## How a moiré period responds to twist and strain

**Question.** Graphene on Ir(111) is modelled as two flat, rigid hexagonal lattices. The layer has an assumed lattice constant $a$ = 0.25 nm. The substrate has $b=(1+d)a$ with an assumed mismatch $d$ = 0.1. The lattices are aligned. Does the moiré period $L$ grow or shrink, and by how much, when one of these changes is made?

1. The layer is rotated by 1° or by 3°.
2. The layer alone is stretched isotropically by 0.5%.
3. The substrate alone is stretched isotropically by 0.5%.
4. Both lattices are stretched isotropically by 0.5%.

### Reasoning

The shortest reciprocal vectors of the two lattices have lengths $g=4\pi/(\sqrt3\,a)$ and $g'=4\pi/(\sqrt3\,b)$. Multiplying one modulation from each lattice gives

$$\cos(\mathbf g\cdot\mathbf r)\cos(\mathbf g'\cdot\mathbf r)=\tfrac12\cos[(\mathbf g-\mathbf g')\cdot\mathbf r]+\tfrac12\cos[(\mathbf g+\mathbf g')\cdot\mathbf r].$$

The moiré is defined by the difference vectors $\mathbf k=\mathbf g-\mathbf g'$, where each pair $\mathbf g,\mathbf g'$ is parallel at zero rotation. These vectors form a hexagonal set, so the moiré lattice constant is $L=4\pi/(\sqrt3\,k)$. A longer $\mathbf k$ means a shorter period.

Since $b>a$, the layer has the longer vector, $g>g'$. The signs follow:

1. Rotation turns $\mathbf g$ away from $\mathbf g'$ at fixed lengths. Then $k$ grows and $L$ shrinks, for either sense of rotation.
2. Stretching the layer shortens $g$ towards $g'$. Then $k$ falls and $L$ grows.
3. Stretching the substrate shortens $g'$. Then $k$ grows and $L$ shrinks.
4. Stretching both scales every length alike, so $L$ grows by the same fraction as the lattices.

### Calculation

For a rotation $\phi$, the law of cosines gives $k^2=g^2+g'^2-2gg'\cos\phi$. With $g'=g/(1+d)$,

$$L=\frac{(1+d)a}{\sqrt{d^2+2(1+d)(1-\cos\phi)}}.$$

For aligned lattices with $d>0$ this becomes $L_0=(1+d)a/d=ab/(b-a)$, which is 2.75 nm here.

**Rotation.** Dividing by $L_0$ and expanding for small $\phi$ in radians,

$$\frac{L}{L_0}=\left[1+\frac{2(1+d)(1-\cos\phi)}{d^2}\right]^{-1/2}\approx1-\frac{(1+d)\phi^2}{2d^2}.$$

**Layer strain $s$.** Replacing $a$ by $(1+s)a$ at fixed $b$, with $0<s<d$,

$$\frac{L}{L_0}=\frac{(1+s)d}{d-s}\approx1+\frac{1+d}{d}\,s.$$

**Substrate strain $s$.** Replacing $b$ by $(1+s)b$ at fixed $a$, with $s>0$,

$$\frac{L}{L_0}=\frac{(1+s)d}{d+(1+d)s}\approx1-\frac{s}{d}.$$

**Common strain $s$.** Here $d$ is unchanged, and $L/L_0=1+s$.

How does the moiré period of the aligned lattices depend on which of them is stretched? The plot shows $L$ against the strain $s$ for the three cases, with the unstrained values $a$ = 0.25 nm and $d$ = 0.1 held fixed. Stretching the layer raises $L$ ever more steeply and stretching the substrate lowers it ever more gently, while stretching both hardly changes it.

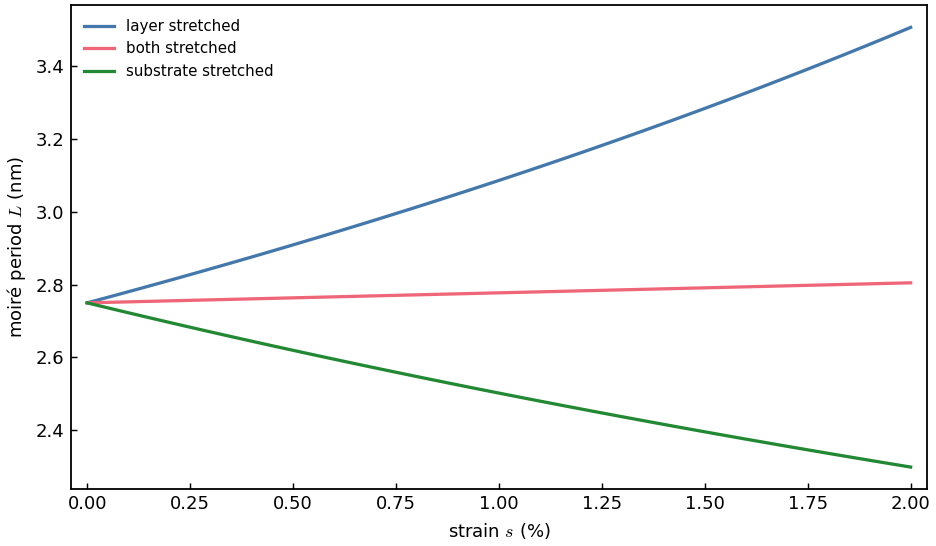

| Change | Leading-order change in $L$ (%) | Full change in $L$ (%) | New $L$ (nm) |
|---|---:|---:|---:|
| Rotation by 1° | −1.68 | −1.63 | 2.71 |
| Rotation by 3° | −15.1 | −12.3 | 2.41 |
| Layer stretched by 0.5% | 5.50 | 5.79 | 2.91 |
| Substrate stretched by 0.5% | −5 | −4.74 | 2.62 |
| Both stretched by 0.5% | 0.5 | 0.500 | 2.76 |

The calculated signs agree with the reasoning. The two separate strain coefficients, $(1+d)/d$ and $-1/d$, add to 1, which is the coefficient for common strain.